How the Fermi hole of triplet Li⁺ responds

On counting. Let ρ_σ be the density of spin σ and P_στ(r₁,r₂) the density of ordered pairs. Where ρ_σ(r₁) > 0, define the hole around a reference electron at r₁ as

h_στ = P_στ/ρ_σ(r₁) − ρ_τ(r₂).

With definite electron numbers N↑ and N↓, that electron has N_τ − δ_στ partners of spin τ. Hence ∫h_στ d³r₂ is −1 for like spins and 0 for opposite spins, correlated or not. Antisymmetry gives P_σσ(r₁,r₁) = 0, so h_σσ(r₁,r₁) = −ρ_σ(r₁).

On one determinant. Take orthonormal orbitals of definite spin, with density matrix γ_σ = Σφ(r₁)φ*(r₂) over the occupied ones of spin σ. Expanding the determinant gives a direct and an exchange term, P_στ = ρ_σ(r₁)ρ_τ(r₂) − δ_στ|γ_σ|². There is no opposite-spin hole, and the Fermi hole is

h_x = −|γ_σ|²/ρ_σ(r₁).

On the model. For the 1s2s triplet with M_S = 1, assume unscreened hydrogenic orbitals with Z = 3. In atomic units, with x = Z|r|,

a = √(Z³/π) e^(−x), b = √(Z³/(32π)) (2 − x)e^(−x/2).

Writing ρ = a² + b² and t = b(r₁)/a(r₁),

h_x = −[a(r₂) + t b(r₂)]²/(1 + t²).

The hole's depth at the electron is D = ρ(r₁). The matrix elements of |r| are 3/(2Z) for a, 6/Z for b and −m/Z between them, with m = 32√2/81. The mean radius, measured from the nucleus, is therefore

R = −∫|r₂|h_x d³r₂ = [3/2 + t(9t/2 − 2m)/(1 + t²)]/Z.

The question. Start with a spin-up electron on the 2s node, |r₁| = 2/Z, where the hole is −a². What do four changes do?

1. Move the electron. Outward, t turns negative, removing hole amplitude inside the node and adding it outside: R should grow. Since b² is stationary at the node, D initially falls with a². A small inward step reverses both signs. Further in, R exceeds its starting value once t > 4m/9 = 0.248, as at the nucleus. The model gives:

Position | Distance | t | D | Change of R
node | 0.667 | 0 | 0.157 | none (R = 0.500)
outward | 1 | −0.792 | 0.0347 | 151.9%
inward | 0.6 | 0.0870 | 0.237 | -4.2%
nucleus | 0 | 0.354 | 9.67 | 9.9%

The electron's distance |r₁| from the nucleus sets the hole's mean radius R, plotted here for Z = 3. On the node R equals the 1s radius, 0.500 bohr; moving inward, it dips slightly and then rises above that value once t > 0.248. Moving outward, it climbs steeply and levels off near the 2s radius, 2 bohr, as the hole changes from −a² to nearly −b².

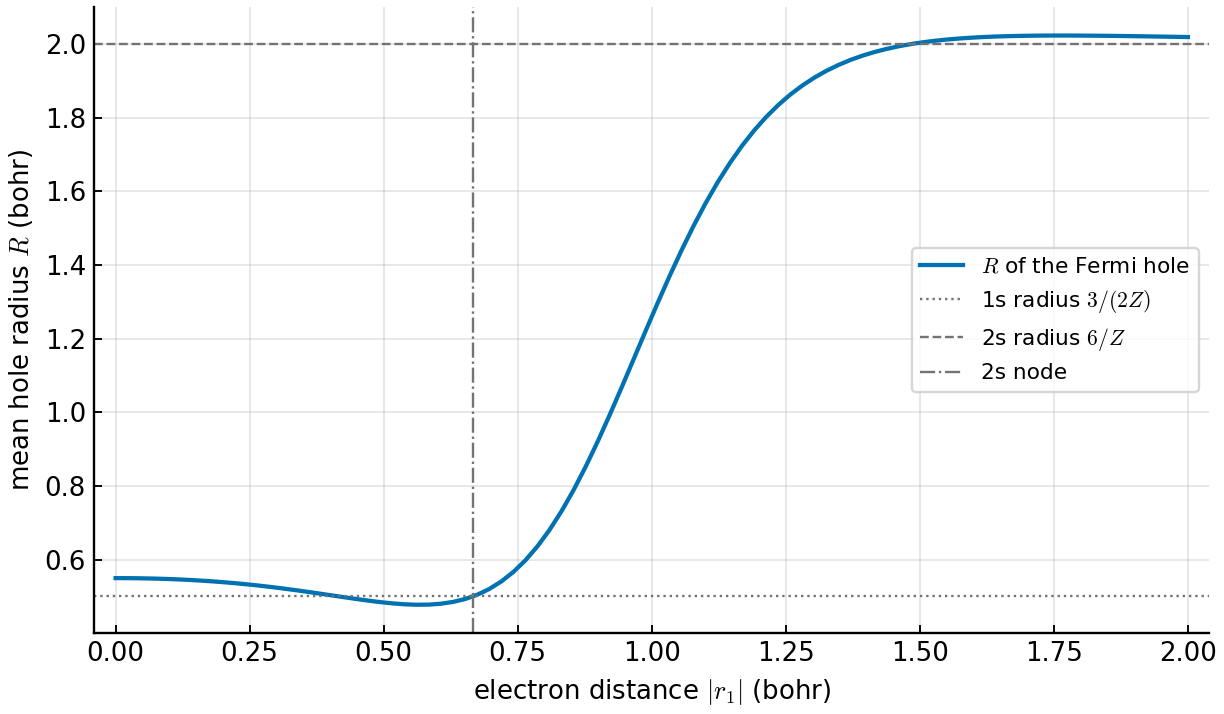

2. Raise Z, keeping the electron on the node. Lengths shrink while the integral stays −1, so the hole must deepen: R ∝ 1/Z and D ∝ Z³. For Z = 4, R falls to 0.375 and D rises to 0.373, a factor of 2.37.

3. Change M_S to 0. The spatial function is unchanged, so the spin-summed hole should be too. But each spin now has density ρ/2, and the partner has opposite spin: P↑↑ = 0, and P↑↓ is half the former P↑↑. Thus

h↑↑ = −ρ(r₂)/2, h↑↓ = h_x + ρ(r₂)/2.

These integrate to −1 and 0 and add up to h_x. The like-spin depth halves to 0.0787, and an equally deep opposite-spin hole appears, which is allowed because this state contains two determinants.

4. Admix a double excitation. Return to M_S = 1 and give the 3s4s determinant an assumed weight p = 0.05. By counting, the true hole still integrates to −1. The density matrix becomes γ = Σnφ(r₁)φ(r₂), with occupations n = 1 − p for 1s and 2s and n = p for 3s and 4s. Since n² < n, the determinant formula −γ²/ρ, with the new density ρ, should now remove too little. Averaging its integral over r₁ with weight ρ/2 and using orthonormality gives

−½Σn² = −1 + 2p(1 − p) = −0.905.

Applied to this correlated state, the determinant formula misses on average 9.5% of the hole.